# Density penalty of an AlGaN back barrier

An AlGaN buffer under a GaN channel pushes the electron gas towards the upper interface and lowers its density. The six problems below derive both effects from the same charge $-\sigma_b$ and then evaluate them for an Al0.08Ga0.92N buffer under an Al0.3Ga0.7N barrier.

## Conventions and premises

- The stack, from the surface down, is an AlGaN barrier of thickness $d$, a GaN channel of thickness $t$ and a thick AlGaN buffer. The coordinate $z$ points down, with $z=0$ at the barrier/channel interface. A positive field $\mathcal E$ points down.
- The upper interface carries the fixed polarisation charge $+\sigma_f$ per area, the lower one $-\sigma_b$, with $\sigma_f,\sigma_b>0$. All layers share one permittivity $\varepsilon$.
- Barrier and buffer hold no space charge. The voltage across the buffer is bounded, so its field tends to zero as its thickness grows. We use this limit: $\mathcal E=0$ in the buffer.
- The channel holds $n_s$ electrons per area and no other mobile charge. The elementary charge is $q>0$.
- At the surface the conduction-band edge lies $q\phi_b$ above the Fermi level. At $z=0$ the edge steps down by $\Delta E_c$ from barrier to channel. $E_F$ is the Fermi energy measured from the channel's band edge at $z=0$.

## Problem 1: Fields in the stack

Find the field behind the gas and the field in the barrier. How does the net fixed charge $\sigma_f-\sigma_b$ depend on the polarisation of the channel?

**Solution.** Gauss's law says that $\varepsilon\mathcal E$ grows, on the way down, by the charge per area that is crossed. We start in the buffer, where the field is zero, and work upwards. Crossing the lower interface gives $0-\varepsilon\mathcal E_{\text{back}}=-\sigma_b$, so

$$\mathcal E_{\text{back}}=\frac{\sigma_b}{\varepsilon}.$$

This field points down. The force on an electron points up, towards the upper interface, so the field confines the gas.

Between the region behind the gas and the barrier lie the electrons, $-qn_s$, and the upper interface charge, $+\sigma_f$. Hence $\varepsilon\mathcal E_{\text{back}}-\varepsilon\mathcal E_{\text{bar}}=\sigma_f-qn_s$, or

$$\mathcal E_{\text{bar}}=\frac{\sigma_b+qn_s-\sigma_f}{\varepsilon}.$$

For the last question, let $P$ be the downward component of the fixed polarisation. The bound charge of an interface is $P_{\text{above}}-P_{\text{below}}$, so $\sigma_f=P_{\text{bar}}-P_{\text{ch}}$ and $-\sigma_b=P_{\text{ch}}-P_{\text{buf}}$. Their sum is

$$\sigma_f-\sigma_b=P_{\text{bar}}-P_{\text{buf}}.$$

The channel's polarisation cancels. A change of $P_{\text{ch}}$ shifts $\sigma_f$ and $\sigma_b$ equally: it alters the field behind the gas but leaves the net fixed charge as it was.

## Problem 2: The density law

Follow the conduction-band edge from the surface to the channel and obtain $n_s$.

**Solution.** An electron's potential energy rises along the field, with slope $q\mathcal E$. Measured from the Fermi level, the edge starts at $q\phi_b$, changes by $q\mathcal E_{\text{bar}}d$ across the barrier and drops by $\Delta E_c$ at the interface. There it must equal $-E_F$:

$$q\phi_b+q\mathcal E_{\text{bar}}d-\Delta E_c=-E_F .$$

Inserting $\mathcal E_{\text{bar}}$ from Problem 1 and solving for the electron charge gives

$$\boxed{\,qn_s=\sigma_f-\sigma_b-\frac{\varepsilon}{d}\left(\phi_b-\frac{\Delta E_c}{q}+\frac{E_F}{q}\right)}$$

The depth profile of the gas enters through $E_F$ alone, because Gauss's law needs just the total charge. The next two problems supply $E_F$.

## Problem 3: The width of the gas

Describe the gas by one occupied subband with the trial function

$$\zeta(z)=\sqrt{b^3/2}\;z\,e^{-bz/2},\qquad z\ge 0,$$

which vanishes at the upper interface. Take the Hartree energy, without exchange and correlation, and let the channel extend to infinity for the integrals. Find the $b$ of lowest energy for an effective mass $m$.

**Solution.** The fraction of the gas deeper than $z$ is

$$T(z)=\int_z^\infty\zeta^2\,dz'=e^{-bz}\left(1+bz+\tfrac12b^2z^2\right).$$

By Gauss's law the channel field is $\mathcal E(z)=[\sigma_b+qn_sT(z)]/\varepsilon$. With its zero at $z=0$, the potential energy is therefore

$$V(z)=\frac{q\sigma_b}{\varepsilon}z+\frac{q^2n_s}{\varepsilon}v(z),\qquad v(z)=\int_0^zT\,dz'=\frac3b-e^{-bz}\left(\frac3b+2z+\frac{bz^2}{2}\right).$$

Three averages are needed:

- kinetic energy: $\dfrac{\hbar^2}{2m}\displaystyle\int_0^\infty\zeta'^2dz=\dfrac{\hbar^2b^2}{8m}$
- mean depth: $\langle z\rangle=\dfrac3b$
- electron repulsion: $\langle v\rangle=\dfrac{33}{16\,b}$

In the total energy the repulsion carries a factor $\tfrac12$, since each pair counts once. The energy per electron, without the motion in the plane, is

$$e(b)=\frac{\hbar^2b^2}{8m}+\frac{3q}{\varepsilon b}\left(\sigma_b+\frac{11}{32}qn_s\right).$$

Setting $de/db=0$ yields

$$b^3=\frac{12mq}{\varepsilon\hbar^2}\left(\sigma_b+\frac{11}{32}qn_s\right).$$

The first term of $e$ grows with $b$ and the second falls, and both are convex, so this is the minimum. At fixed $n_s$ a larger $\sigma_b$ raises $b$ and brings the gas closer to the upper interface.

## Problem 4: The Fermi energy

Find $E_F(n_s,\sigma_b)$ at zero temperature for a parabolic, spin-degenerate subband.

**Solution.** The subband edge $E_0$ is the energy of adding one electron at rest in the plane, $E_0=\partial(n_se)/\partial n_s$. The change of $b$ does not contribute, because $de/db=0$. The derivative restores the full repulsion:

$$E_0=\frac{\hbar^2b^2}{8m}+\frac{3q}{\varepsilon b}\left(\sigma_b+\frac{11}{16}qn_s\right).$$

The condition for $b$ states that $\frac{3q}{\varepsilon b}\left(\sigma_b+\frac{11}{32}qn_s\right)=\frac{\hbar^2b^2}{4m}$. Using it gives

$$E_0=\frac{3\hbar^2b^2}{8m}+\frac{33\,q^2n_s}{32\,\varepsilon b}.$$

The subband has $m/(\pi\hbar^2)$ states per area and energy. Filling it with $n_s$ electrons leads to

$$E_F=E_0+\frac{\pi\hbar^2n_s}{m}.$$

At fixed $\sigma_b$ each part of $E_F$ rises with $n_s$. For the repulsion term this follows from $n_s^3/b^3\propto n_s^3/(\sigma_b+\frac{11}{32}qn_s)$, which increases with $n_s$. In the density law the left side thus rises and the right side falls, so there is at most one solution.

## Problem 5: The penalty

Compare the stack with a reference on a thick GaN buffer. The reference has no polarisation step at $z=t$. Instead it carries there a sheet of ionised acceptors with the fixed charge $-\sigma_r$ per area, where $0<\sigma_r<\sigma_b$. Keep $\sigma_f$, $d$, $\phi_b$ and $\Delta E_c$ fixed. How much density does the back barrier cost?

**Solution.** The density law and the equations for $b$ and $E_F$ contain the lower interface through its charge alone, so they hold for the reference with $\sigma_r$ in place of $\sigma_b$. Let the index 0 mark the reference and the index b the stack with the back barrier. Subtracting the two density laws gives

$$q\,(n_0-n_b)=\sigma_b-\sigma_r-\frac{\varepsilon}{qd}\left(E_{F,0}-E_{F,b}\right).$$

If the Fermi energies are equal, the penalty is $(\sigma_b-\sigma_r)/q$. With the fields $\mathcal E_{\text{back},b}=\sigma_b/\varepsilon$ and $\mathcal E_{\text{back},0}=\sigma_r/\varepsilon$ it can also be written as

$$n_0-n_b=\frac{\varepsilon\,(\mathcal E_{\text{back},b}-\mathcal E_{\text{back},0})}{q}\qquad(E_{F,0}=E_{F,b}),$$

so the added confining field has a fixed price in electrons.

The remaining term contains opposing effects. The lower density reduces both the filling energy $\pi\hbar^2n_s/m$ and the subband edge. At fixed density, however, the larger charge behind the gas raises the subband edge:

$$\frac{\partial E_0}{\partial\sigma_b}=\frac{3q}{\varepsilon}\,\frac{\partial}{\partial n_s}\!\left(\frac{n_s}{b}\right)>0,$$

since $n_s/b$ increases with $n_s$ by Problem 4. The balance has to be computed.

## Problem 6: The AlGaN stack

Apply the results to an Al0.3Ga0.7N barrier with $d=$ 20 nm on a GaN channel with $t=$ 20 nm and an Al0.08Ga0.92N buffer.

The following are assumed model parameters:

- interface charge proportional to the step in Al fraction, with 4 × 10¹³ elementary charges per cm² for a unit step
- relative permittivity 9.5 and effective mass 0.2 electron masses
- $\phi_b=$ 1.4 V and $\Delta E_c=$ 0.5 eV
- GaN band gap 3.4 eV
- acceptor charge of the reference, $\sigma_r/q=$ 10¹² cm⁻²

**Solution.** The Al fractions give $\sigma_f/q=$ 1.20 × 10¹³ cm⁻² and $\sigma_b/q=$ 3.20 × 10¹² cm⁻². The field behind the gas is $\sigma_b/\varepsilon=$ 0.0610 V/nm.

The density law, the equation for $b$ and the expression for $E_F$ are solved together, once with this $\sigma_b$ and once with $\sigma_r$ in its place:

| Quantity | GaN buffer | AlGaN buffer |
|---|---|---|
| $n_s$ (cm⁻²) | 7.48 × 10¹² | 5.30 × 10¹² |
| mean depth $3/b$ (nm) | 2.33 | 2.08 |
| subband edge $E_0$ (eV) | 0.351 | 0.370 |
| filling $\pi\hbar^2n_s/m$ (eV) | 0.0895 | 0.0634 |
| $E_F$ (eV) | 0.441 | 0.434 |

The back barrier costs

$$n_0-n_b=$$ 2.18 × 10¹² cm⁻²,

which is a fraction 0.292 of the reference density. In return, the mean depth of the gas shrinks.

The loss of density and the smaller mean depth appear together in the electron profile $n_s\zeta^2(z)$, plotted here for both buffers with the solved $n_s$ and $b$, at $d=$ 20 nm, $\sigma_b/q=$ 3.20 × 10¹² cm⁻² and $\sigma_r/q=$ 10¹² cm⁻². The two curves nearly coincide close to the interface, but with the AlGaN buffer the peak is lower and lies nearer to the interface. The missing electrons are therefore mainly those on the deeper side of the gas.

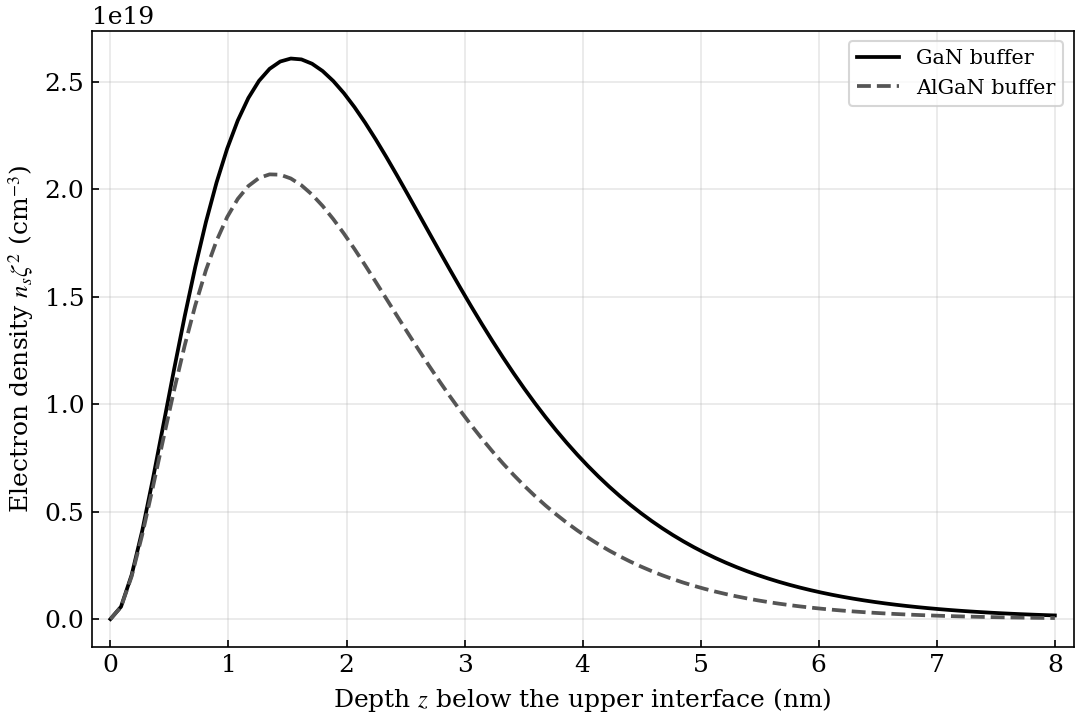

The penalty is 0.991 times $(\sigma_b-\sigma_r)/q$. It is slightly below $(\sigma_b-\sigma_r)/q$ because $E_F$ is lower with the back barrier: the filling energy drops by more than the subband edge rises.

Four premises can be checked within the model:

1. **No electrons in the barrier.** In both stacks $E_F<\Delta E_c$, so the barrier's band edge lies above the Fermi level at the interface. It also does so at the surface, and it is linear in between.
2. **Integrals to infinity.** The fraction of the trial density beyond $z=t$ is $T(t)=$ 1.3 × 10⁻¹⁰ with the AlGaN buffer and 2.3 × 10⁻⁹ with the GaN buffer.
3. **No other mobile charge behind the gas.** At $z=t$ the GaN conduction-band edge lies $V(t)-E_F=$ 0.995 eV above the Fermi level with the AlGaN buffer and 0.272 eV with the GaN buffer. Both values are less than the assumed gap, so the valence-band edge stays below the Fermi level. Since $V$ rises with depth, it does so throughout the channel. In the field-free GaN buffer the band edges keep their positions at $z=t$, so the Fermi level lies in the gap there too.
4. **One occupied subband.** The second level in the potential $V(z)$, computed by finite differences with zeros of the wave function at $z=0$ and $z=t$, lies at 0.546 eV with the AlGaN buffer and at 0.470 eV with the GaN buffer. Both levels are above the respective $E_F$.

For this model stack, then, the added charge $\sigma_b-\sigma_r$ sets both sides of the trade: an added confining field $(\sigma_b-\sigma_r)/\varepsilon$ and a density loss close to $(\sigma_b-\sigma_r)/q$.